## Appendix: Response of the self-separation threshold to a single change

**Question.** A GaN layer of thickness $h_f$ = 300 µm lies on c-plane sapphire of thickness $h_s$ = 430 µm, bonded over a fraction $f$ = 20 % of the interface. How does the cooling needed for separation respond to the bonded fraction, the expansion mismatch, either thickness, or suppression of the bow?

**Model.** The stack is a wide, free, linear plate, stress-free at growth temperature. Both layers have the same biaxial modulus $M$. The bonds are spaced finely enough to act as a continuous joint and have toughness $W$ per bonded area. Uniform cooling by $\Delta T$ gives the mismatch $e=\Delta\alpha\,\Delta T$, with $\Delta\alpha$ the constant in-plane expansion coefficient of the substrate minus that of the film.

Let $h=h_f+h_s$, and measure $z$ from the mid-plane towards the film. The elastic strain is $\varepsilon=a+\kappa z-e$ in the film and $a+\kappa z$ in the substrate. The energy per area is

$$U=M\int\varepsilon^2dz=M\left[a^2h+\frac{\kappa^2h^3}{12}-2eah_f-e\kappa h_fh_s+e^2h_f\right].$$

Its minimum, at $a=eh_f/h$ and $\kappa=6eh_fh_s/h^3$, is the energy released by full separation:

$$G=Me^2\left[\frac{h_fh_s}{h}-\frac{3h_f^2h_s^2}{h^3}\right].$$

A steadily advancing front can release no more than $G$ per area and must supply $fW$. Separation therefore requires $G\ge fW$. Since $G\propto\Delta T^2$, this necessary condition reads

$$\Delta T\ge\Delta T_c=\Delta T\sqrt{fW/G}.$$

**Reasoning.**

1. *Bonded fraction.* Halving $f$ leaves $G$ unchanged and divides $\Delta T_c$ by $\sqrt2$.

2. *Mismatch.* Halving $\Delta\alpha$ quarters $G$ and doubles $\Delta T_c$.

3. *Film thickness.* A thin added sheet takes the strain of the film surface, $\varepsilon_t=eh_s(2h_f-h_s)/h^2$. Readjustment of $a$ and $\kappa$ contributes nothing to first order, because $U$ is at its minimum. Thus $\partial G/\partial h_f=M\varepsilon_t^2\ge0$. This slope vanishes at $h_f=h_s/2$ = 215 µm. Halving the film crosses that plateau and should lower $G$ little; doubling it leaves the plateau and should raise $G$ by much more.

4. *Substrate thickness.* Scaling both thicknesses scales $G$ by the same factor. Doubling the substrate equals halving the film and then doubling both, so $G$ should nearly double.

5. *Bow.* A frictionless constraint holding $\kappa=0$ does no work and removes the negative term of $G$. The gain is $1/(1-3h_fh_s/h^2)$, which has its maximum, 4, at equal thicknesses.

**Calculation.** Compiled sapphire values are $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8, $C_{13}$ = 116, $C_{33}$ = 500.9 GPa (Oses 2018). With zero normal stress, $M=C_{11}+C_{12}-2C_{13}^2/C_{33}$ = 606 GPa, assumed here for both layers. We also assume $\Delta\alpha$ = 1.5 ppm/K and $W$ = 10 J/m², so the results are the model's. Cooling by 1000 K gives $G_0$ = 66.0 J/m², above $fW$ = 2.0 J/m².

| Change | $G/G_0$ | $\Delta T_c$ (K) | Shift of $\Delta T_c$ (%) |
|---|---|---|---|
| None | 1 | 174 | 0 |
| $f$ halved | 1 | 123 | -29.3 |
| $\Delta\alpha$ halved | 1/4 | 348 | +100 |
| Film halved | 0.976 | 176 | +1.2 |
| Film doubled | 1.40 | 147 | -15.5 |
| Substrate doubled | 1.95 | 125 | -28.4 |
| Held flat | 3.65 | 91.1 | -47.7 |

The ratios and percentage shifts are independent of the values chosen for $M$, $\Delta\alpha$ and $W$. Of these changes, holding the stack flat lowers the threshold most. Halving the bonded fraction and doubling the substrate have nearly equal effects, and either lowers it more than doubling the GaN.

A plateau around $h_f=h_s/2$ = 215 µm interrupts the fall of $\Delta T_c$ with film thickness in the free stack, which is why halving the 300 µm film matters so little. The curves, drawn for $h_s$ = 430 µm and $f$ = 20 % with the assumed $M$, $\Delta\alpha$ and $W$, also show that doubling the substrate lowers the plateau and moves it to $h_f$ = 430 µm. Holding the stack flat removes the plateau and lowers the threshold at every film thickness, by as much as a factor of 2 when the layers are equally thick.

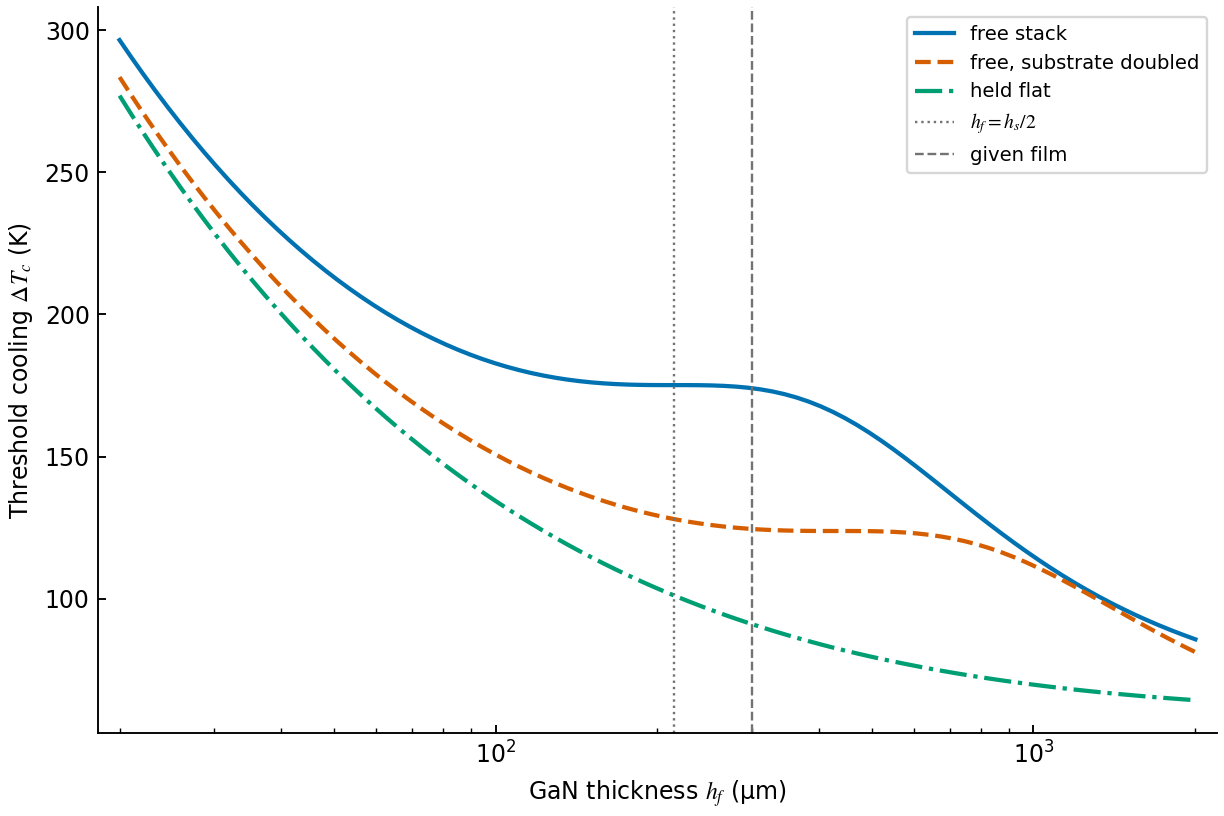

